FINFET MIRROR: HOW CURRENT ERROR AND OFFSET RESPOND TO BIAS AND FIN COUNT

1. Setting and conventions

Device 1 is the diode-connected reference, device 2 the output. Each has N identical fins in parallel, N an integer. The gates are joined, the sources are joined, and no gate current flows. Both devices are saturated, with drain current independent of drain voltage.

Model of one fin, with V the gate-source voltage:

  i = i_s [ln(1 + exp((V − VT)/(2nU)))]²,  U = kT/q,  i_s ∝ β

Here β is the current factor, VT the threshold, n the slope factor and i_s the specific current of a fin. A device carries I = N i.

Mismatch: each fin has a small random VT deviation (standard deviation s_V) and a small random relative β deviation (standard deviation s_β). All deviations have zero mean and are independent, within a fin and between fins. Everything below is first order in them.

Δ means device 2 minus device 1. ΔVT and Δβ/β are differences of fin averages. σ_I is the standard deviation of ΔI/I, and σ_os that of the offset Vos.

2. The result

V and VT enter as V − VT, so ∂I/∂VT = −gm. At a common gate voltage:

  ΔI/I = Δβ/β − (gm/I) ΔVT

Independence removes the cross term:

  var(ΔI/I) = var(Δβ/β) + (gm/I)² var(ΔVT)

Now wire the same two devices as a differential pair. Vos is the gate voltage of device 2 minus that of device 1 which makes the drain currents equal:

  0 = Δβ/β + (gm/I)(Vos − ΔVT)
  Vos = ΔVT − (I/gm) Δβ/β
  var(Vos) = var(ΔVT) + (I/gm)² var(Δβ/β)

Hence σ_os = (I/gm) σ_I at the same bias.

Fins: an average over N fins has 1/N of the single-fin variance, and the two devices add. So var(ΔVT) = 2s_V²/N and var(Δβ/β) = 2s_β²/N, which gives

  σ_I² = (2/N) [s_β² + (gm/I)² s_V²]
  σ_os² = (2/N) [s_V² + (I/gm)² s_β²]

Bias: put x = √(i/i_s) = √(I/(N i_s)). Differentiating ln i with respect to V gives

  gm/I = (1 − e^(−x))/(x nU)

The factor (1 − e^(−x))/x is the mean of e^(−t) over 0 < t < x. It therefore falls as x rises: more current per fin means lower gm/I.

3. The question

Starting point: N = 8 fins per device, I = 16 µA, T = 300 K. Assumed model parameters: n = 1.1, i_s = 0.5 µA, s_V = 5 mV, s_β = 4 %.

What happens to σ_I, and to σ_os where the devices stay equal, under each change below? Each change starts from the same starting point.

  A. The current I is raised fourfold; the fins stay.
  B. The fins of both devices are doubled; I stays.
  C. The fins of both devices are doubled; the current per fin stays.
  D. The fins of the output device alone are doubled; the reference current stays.

4. Prediction by reasoning

A. Fourfold current doubles x. The ratio of new to old gm/I is

  (1 − e^(−2x)) / (2(1 − e^(−x))) = (1 + e^(−x))/2

This lies between 1/2 and 1.
• σ_I falls, because the threshold term shrinks. The β term stays, so σ_I keeps more than half its old value.
• σ_os rises, because I/gm grows. The threshold term stays, so σ_os less than doubles.
The same change lowers σ_I of the mirror and raises σ_os of the differential pair.

B. Two effects act. Averaging over twice the fins halves 2/N. But each fin now carries half the current, so x falls by √2 and gm/I rises.
• σ_I: the β term halves. For the threshold term, insert N = I/(i_s x²):

  (2/N)(gm/I)² s_V² = 2 i_s s_V² (1 − e^(−x))² / (I n²U²)

At fixed I this falls with x, so σ_I does fall. Since gm/I has risen, it falls by less than the factor √2 of pure averaging.
• σ_os: I/gm falls as well, so both effects help. σ_os falls by more than √2. Because I/gm = nU x/(1 − e^(−x)) falls by less than √2, σ_os stays above half its old value.

C. Constant current per fin means constant x and constant gm/I. Averaging acts alone: σ_I and σ_os both fall by √2. The price is twice the total current.

D. The reference still sets the same gate voltage, so gm/I stays. The nominal output is now 2I, and ΔI/I is the error relative to that value. With unequal fin counts N₁ and N₂, 2/N becomes 1/N₁ + 1/N₂:

  before: 1/N + 1/N = 2/N
  after: 1/N + 1/(2N) = 3/(2N)

σ_I is multiplied by √(3/4) = √3/2. The undivided share of the reference fins limits the gain: even for N₂ → ∞ the factor would be 1/√2.

5. Prediction by calculation

Starting point: x = 2, nU = 28.4 mV, gm/I = 15.2 V⁻¹. One fin contributes (gm/I)s_V = 7.60 % from threshold and s_β = 4 % from β. Therefore

  σ_I = √(2/8) × √((7.60 %)² + (4 %)²) = 4.29 %
  σ_os = σ_I/(gm/I) = 2.82 mV

The changes, with the factor relative to the starting point in brackets:

  A. gm/I = 8.63 V⁻¹
     σ_I = 2.94 % (× 0.685)
     σ_os = 3.41 mV (× 1.21)

  B. gm/I = 18.8 V⁻¹
     σ_I = 3.62 % (× 0.842)
     σ_os = 1.92 mV (× 0.680)

  C. gm/I = 15.2 V⁻¹
     σ_I = 3.04 % (× 0.707)
     σ_os = 2.00 mV (× 0.707)

  D. gm/I = 15.2 V⁻¹
     σ_I = 3.72 % (× 0.866)

Every sign and every bound from section 4 is met. These values belong to the model with its assumed parameters.

Changes A, B and C can be followed on curves of σ_I and σ_os against the total current I, for N = 8 and N = 16, with σ_os divided by the constant nU = 28.4 mV. Held fixed are T = 300 K, n = 1.1, i_s = 0.5 µA, s_V = 5 mV and s_β = 4 %. More current at fixed N lowers σ_I and raises σ_os (A), whereas doubling the fins at fixed current lowers both (B); C combines the doubled fins with twice the current.

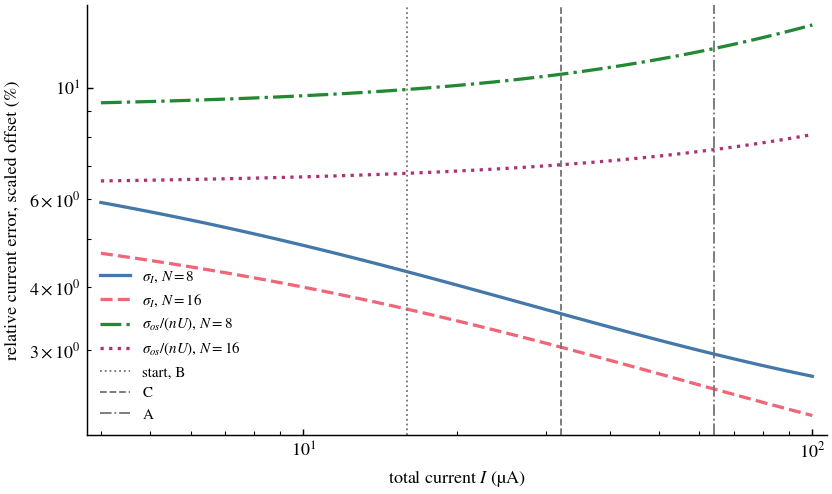

6. What the comparison shows

• B and C use the same fins and differ in current. In B, the rise of gm/I takes back part of the averaging gain in σ_I; in C it does not occur.
• For the values given and assumed in section 3, A gives a lower σ_I than C, without one added fin, but with twice the total current of C. Its σ_os is the highest of all cases.
• N is an integer. At fixed I, i_s, n and T, the reachable values of x = √(I/(N i_s)) therefore form a discrete set, and so do those of gm/I. 
• Ask first what is held when fins are added. Fixed total current moves gm/I; fixed current per fin leaves it in place.